RIGIDITY OF AMORPHOUS GeTe: RESPONSE TO COMPOSITION AND TO RELEASED BOND ANGLES

QUESTION

Amorphous GeTe is modelled as a covalent network that obeys the 8−N rule: Ge has 4 bonds, Sb has 3 and Te has 2. Every bond length and every independent bond angle counts as a constraint. The composition is written GeₓSb_yTe₁₋ₓ₋y, with x and y as atomic fractions.

(a) Find the mean-field rigidity threshold as a line in x and y, and place GeTe relative to it.

(b) One thing at a time is now changed in GeTe. Predict by reasoning whether the network moves towards the threshold or away from it, and how strongly.
 A. Te is added: t Te atoms per atom of the original GeTe.
 B. Sb replaces Ge: a fraction s of all atoms is exchanged and the Te content is kept.
 C. Sb replaces Te: a fraction s of all atoms is exchanged and the Ge content is kept.
 D. Sb₂Te₃ is mixed in: (GeTe)₁₋ₚ(Sb₂Te₃)ₚ, with p the fraction of formula units.
 E. The composition is kept, but a fraction b of the Ge atoms loses all its angular constraints while keeping its four bonds.

(c) Calculate the effects for t = s = b = 0.1 and for p = 1/3. State where each change reaches the threshold.

SOLUTION

(a) The threshold line

An atom with r bonds shares each bond with one neighbour, so it accounts for r/2 stretching constraints. Its r bond directions have 2r angular coordinates. Three of these describe a rotation of the whole group, which changes no angle. For r ≥ 2 and bonds that are not collinear, 2r − 3 independent bending constraints remain.

The count per atom is therefore

 n = r/2 + 2r − 3 = 5r/2 − 3.

This gives 7 for Ge, 9/2 for Sb and 2 for Te. Because n is linear in r, the average of n depends on the mean coordination ⟨r⟩ alone:

 ⟨r⟩ = 4x + 3y + 2(1 − x − y) = 2 + 2x + y.

Each atom has 3 degrees of freedom. Define the surplus of constraints per atom as Δ = ⟨n⟩ − 3. In a large network, where the rigid motions of the whole body do not count per atom, Δ is the number of redundant constraints minus the number of floppy modes, per atom. The mean-field premise is that constraints are spread evenly: the network is floppy for Δ < 0 and stressed-rigid for Δ > 0. Inserting ⟨r⟩ gives

 Δ = (5/2)(2x + y) − 1.

The threshold Δ = 0 is the line

 2x + y = 2/5, or ⟨r⟩ = 12/5 = 2.4.

GeTe has x = 1/2 and y = 0. Hence 2x + y = 1, ⟨r⟩ = 3 and Δ = 3/2. It lies on the stressed-rigid side.

(b) Prediction by reasoning

Give each atom its own balance, n − 3:

 Ge: +4  Sb: +3/2  Te: −1

The mean balance of GeTe is (4 − 1)/2 = 3/2, in agreement with (a). Each change can now be read as a change in this balance.

A. Towards the threshold. An added Te atom brings −1, and it also shares the existing surplus among more atoms. For small t, the surplus per atom falls by (1 + 3/2)t = 5t/2. One GeTe unit has a total balance of +3, so three added Te atoms cancel it. The threshold is expected at GeTe₄.

B. Towards the threshold. Each exchange of Ge for Sb costs 4 − 3/2 = 5/2. Half of all atoms are Ge, so the largest possible loss is 5/4. This is less than the initial 3/2, and the network stays stressed-rigid throughout.

C. Away from the threshold. Each exchange of Te for Sb gains 3/2 + 1 = 5/2. The same element, Sb, thus acts with opposite sign in B and C, because the sign is set by the atom it replaces.

D. Towards the threshold, by dilution. The balance of one Sb₂Te₃ unit is 2(3/2) − 3 = 0. Mixing it in removes no surplus from the GeTe units; it spreads their surplus over more atoms. The surplus vanishes when no GeTe is left.

E. Towards the threshold. An affected Ge atom loses 2·4 − 3 = 5 constraints. Since half of all atoms are Ge, the loss per atom of the network is 5b/2.

(c) Calculation

For A to D the new composition is inserted into Δ = (5/2)(2x + y) − 1. For E the constraints are counted again.

A. The original Ge is diluted to x = 1/[2(1 + t)], with y = 0:

 Δ = (5/2)/(1 + t) − 1 = (3/2 − t)/(1 + t).

At t = 0.1, Δ = 1.27, a change of −0.227. The threshold is at t = 3/2, where x = 1/5. This is GeTe₄, as predicted.

B. With x = 1/2 − s and y = s, 2x + y = 1 − s:

 Δ = 3/2 − 5s/2.

At s = 0.1, Δ = 1.25, a change of −0.250. At the end of the range, s = 1/2, the composition is SbTe and Δ = 1/4. The threshold is not reached.

C. With x = 1/2 and y = s, 2x + y = 1 + s:

 Δ = 3/2 + 5s/2.

At s = 0.1, Δ = 1.75, a change of +0.250. The threshold is not reached, since Δ rises with s.

D. The mixture contains 2(1 − p) + 5p = 2 + 3p atoms per formula unit, of which 1 − p are Ge and 2p are Sb. Thus 2x + y = 2/(2 + 3p), and

 Δ = 5/(2 + 3p) − 1 = 3(1 − p)/(2 + 3p).

At p = 1/3 the composition is Ge₂Sb₂Te₅, with Δ = 0.667, a change of −0.833. The threshold is at p = 1: Sb₂Te₃ lies on the line, and every mixture with p < 1 lies on its stressed-rigid side.

E. The mean count for Ge becomes 2 + 5(1 − b), while Te keeps 2:

 Δ = [2 + 5(1 − b)]/2 + 2/2 − 3 = 3/2 − 5b/2.

At b = 0.1, Δ = 1.25, a change of −0.250. GeTe reaches Δ = 0 at b = 3/5. Here the composition stays in place and the line moves. Repeating the count for general x and y gives the shifted threshold

 2(1 − b)x + y = 2/5.

At b = 3/5 and y = 0 this line passes through x = 1/2, which is GeTe. The criterion ⟨r⟩ = 12/5 no longer applies for b > 0, because it presupposes that all angular constraints are intact.

FINAL ANSWER

 A. Te added: Δ falls; threshold at GeTe₄.
 B. Sb for Ge: Δ falls; threshold not reached.
 C. Sb for Te: Δ rises; threshold not reached.
 D. Sb₂Te₃ mixed in: Δ falls; threshold at pure Sb₂Te₃.
 E. Ge angles released: Δ falls; threshold at b = 3/5.

For small changes, A, B and E each lower Δ by 5/2 times their parameter, and C raises it by the same amount. At the finite value 0.1, the effect of A is smaller than that of B, because its denominator 1 + t grows with the addition.

This comparison of A, B, C and E is plotted as Δ against the parameter t, s or b, with each change starting from GeTe. A leaves GeTe with the same slope as the common line of B and E and then bends away above it, while C rises as steeply as B and E fall. Up to a parameter of 1/2, where Sb has replaced all Ge in B and all Te in C, every curve stays above the threshold Δ = 0.

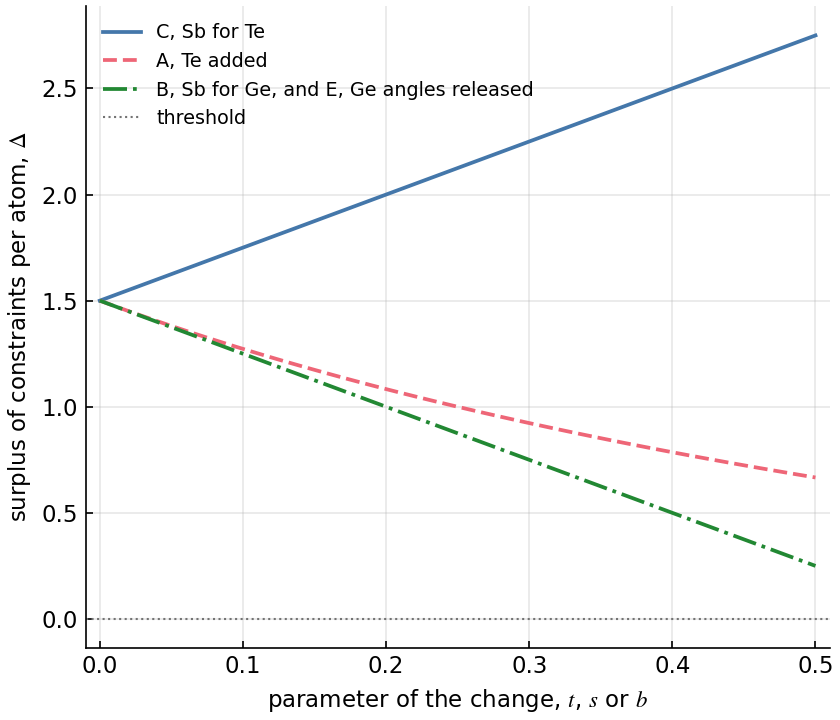

